# The H/D isotope effect of H + O₂ + N₂: a wrong comparison and its repair

Comparing isotopologues at equal reduced pressure gives a wrong isotope effect for a reactor run at one pressure. The attempt below makes this slip.

## The model

Atoms X = H or D recombine with dilute O₂ in N₂ process gas, X + O₂ + N₂ → XO₂ + N₂. The gas is ideal, with N₂ density $n=p/k_BT$. The rate is $k_X[\mathrm X][\mathrm{O_2}]$, and we adopt the Lindemann form

$$k_X=k_{\infty,X}\frac{x_X}{1+x_X},\qquad x_X=\frac{k_{0,X}\,n}{k_{\infty,X}}=\frac{p}{p_X}.\tag{1}$$

Here $k_0$ is the third-order low-pressure coefficient, $k_\infty$ the capture coefficient, $x$ the reduced pressure and $p_X=k_BT\,k_{\infty,X}/k_{0,X}$ the falloff centre. The isotope effect $R=k_H/k_D$ is called normal above 1 and inverse below 1.

Capture has a constant, isotope-independent cross-section $\sigma$, so $k_\infty=\sigma\sqrt{8k_BT/\pi\mu}$, with $\mu$ the reduced mass of X and O₂. The masses of H, D, O and N₂ are 1.008, 2.014, 15.995 and 28.006 amu, and the temperature is 300 K.

## The attempt (wrong)

1. At high pressure the isotope effect is $R_\infty=\sqrt{\mu_D/\mu_H}$ = 1.392.
2. To compare the isotopes under the same conditions, set $x_H=x_D=x$.
3. The factor $x/(1+x)$ cancels from the ratio, leaving $R=R_\infty$.

**Wrong answer:** H recombines 1.392 times as fast as D at every pressure.

## The symptom

As $p\to0$, Eq. (1) gives $k_X\to k_{0,X}n$. The isotope effect must therefore tend to $R_0=k_{0,H}/k_{0,D}$, which contains no capture coefficient. Doubling $k_{\infty,D}$ at fixed $k_{0,D}$ leaves this limit unchanged, yet it halves the answer of step 3.

## The faulty line

Step 2 is at fault, because each isotopologue has its own falloff centre:

$$\frac{p_D}{p_H}=\frac{R_0}{R_\infty}.$$

Equal $x$ means running D at $R_0/R_\infty$ times the pressure used for H, and this rescaling removes $R_0$ from the comparison. At a common pressure, $x_D=x_HR_\infty/R_0$, and Eq. (1) gives

$$R(p)=\frac{R_0+R_\infty\,p/p_H}{1+p/p_H}.\tag{2}$$

## The mended derivation

To find $R_0$, start from the dissociation of XO₂. Both adducts share one potential surface and have $s=3$ harmonic frequencies $\nu_i$, with zero-point energy $E_z=\tfrac12\sum h\nu_i$. Rotation is rigid and classical and contributes no energy towards the threshold $E_0$. Measuring $E$ from the zero-point level, take the Whitten–Rabinovitch density of states

$$\rho(E)=\frac{(E+aE_z)^{s-1}}{(s-1)!\,\prod h\nu_i},$$

with $a<1$ held constant and common to both isotopes.

At low pressure every molecule activated above $E_0$ dissociates. Activation proceeds at the collision coefficient $Z$, times an efficiency $\beta_c$, times the equilibrium fraction above threshold:

$$k_0^{\rm diss}=\frac{Z\beta_c}{Q_{\rm vib}}\int_{E_0}^\infty\rho(E)\,e^{-E/k_BT}dE=Z\beta_c\,\frac{\rho(E_0)\,k_BT\,F_E\,e^{-E_0/k_BT}}{Q_{\rm vib}}.\tag{3}$$

Here $Q_{\rm vib}$ is the vibrational partition function. With $\varepsilon=E_0+aE_z$, the integral gives $F_E=1+2k_BT/\varepsilon+2(k_BT/\varepsilon)^2$.

The isotope ratio of Eq. (3) contains the **statistical-weight factor**

$$W=\frac{\rho_H(E_{0,H})}{\rho_D(E_{0,D})}=\prod_i\frac{\nu_{D,i}}{\nu_{H,i}}\left(\frac{\varepsilon_H}{\varepsilon_D}\right)^{s-1}.\tag{4}$$

The fragments have the same zero-point energy for both isotopes, so $E_{0,D}-E_{0,H}=E_{z,H}-E_{z,D}$ and $\varepsilon_D-\varepsilon_H=(1-a)(E_{z,H}-E_{z,D})$. Deuteration lowers the frequencies, so both factors in Eq. (4) are below 1. The statistical weight is thus inverse: DO₂ has more states per unit energy at threshold.

Detailed balance gives the recombination coefficient as $k_0=Kk_0^{\rm diss}$. The isotope-dependent part of the association equilibrium constant is

$$K\propto\mu^{-3/2}J^{1/2}\,Q_{\rm vib}\,e^{E_0/k_BT},$$

where $J$ is the product of the adduct's three principal moments of inertia. The exponential and $Q_{\rm vib}$ cancel, leaving

$$R_0=\frac{Z_H\beta_{c,H}}{Z_D\beta_{c,D}}\;W\,\frac{F_{E,H}}{F_{E,D}}\left(\frac{\mu_D}{\mu_H}\right)^{3/2}\left(\frac{J_H}{J_D}\right)^{1/2}.$$

For harmonic isotopologues on one surface, the Teller–Redlich product rule reads $\prod(\nu_{D,i}/\nu_{H,i})=(\mu_H/\mu_D)^{3/2}(J_D/J_H)^{1/2}$. The inverse frequency product in $W$ therefore cancels the combined translational and rotational advantage of H:

$$R_0=\frac{Z_H\beta_{c,H}}{Z_D\beta_{c,D}}\left(\frac{\varepsilon_H}{\varepsilon_D}\right)^{2}\frac{F_{E,H}}{F_{E,D}}.\tag{5}$$

## The size of the error

The following parameters are assumed, and the results belong to this model adduct:

- X–O and O–O bond lengths of 1.0 and 1.3 Å, at an angle of 105°.
- Uncoupled force constants of 650 N/m (X–O), 600 N/m (O–O) and 6 eV/rad² (bend).
- A threshold $E_{0,H}$ of 2 eV, $a$ = 0.98 and a falloff centre $p_H$ of 10 MPa.
- Equal $\beta_c$ and equal collision cross-sections, so that $Z$ varies as the inverse square root of the XO₂–N₂ reduced mass.

Normal-mode analysis gives wavenumbers of 1087, 1403 and 3412 cm⁻¹ for HO₂, and 946, 1200 and 2486 cm⁻¹ for DO₂. Then $W$ = 0.542, against a translational and rotational factor of 1.84. In Eq. (5) the squared energy ratio is 0.9987 and the collision ratio is 1.0069, giving $R_0$ = 1.006. Equation (2) supplies the pressure dependence.

| Pressure | Correct $R$ | Wrong $R$ | Overestimate |
|---|---|---|---|
| $p\to0$ | 1.006 | 1.392 | 38.5 % |
| 100 kPa | 1.009 | 1.392 | 38.0 % |
| 1 MPa | 1.041 | 1.392 | 33.8 % |
| 10 MPa | 1.199 | 1.392 | 16.1 % |

The normal high-pressure effect falls to within 1 % of unity as the pressure drops. The attempt missed this fall by running D at 0.722 times the pressure of H.

By Eq. (5), the low-pressure effect becomes inverse once $\beta_{c,H}/\beta_{c,D}$ is below 0.994. Equation (2) then crosses 1 at

$$p^*=p_H\,\frac{1-R_0}{R_\infty-1}.$$

For an assumed efficiency ratio of 0.9 and the same $p_H$, $R_0$ is 0.905 and $p^*$ is 2.4 MPa. Below this pressure D recombines faster than H, so the attempt gets the direction of the effect wrong as well as its size.

The plot below shows Eq. (2) against pressure at 300 K and $p_H$ = 10 MPa, for equal efficiencies and for $\beta_{c,H}/\beta_{c,D}$ = 0.9. Both curves approach the attempt's constant $R_\infty$ = 1.392 only well above $p_H$. As the pressure drops, the first levels off at 1.006, while the second crosses 1 at $p^*$ and tends to the inverse value 0.905.

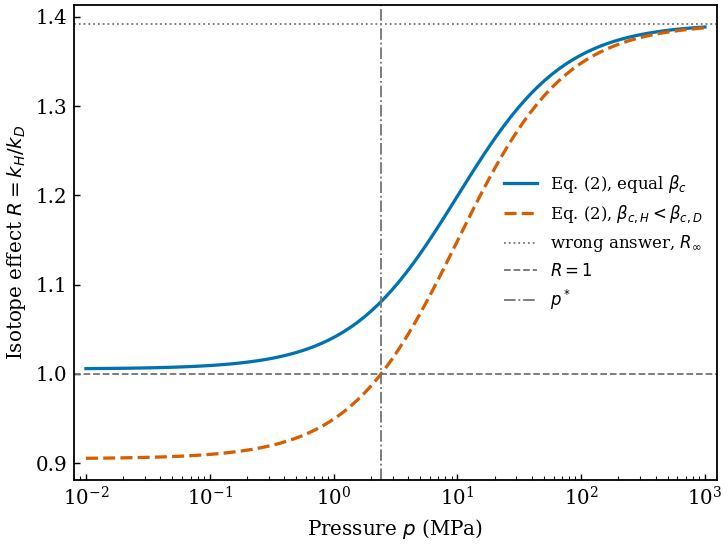

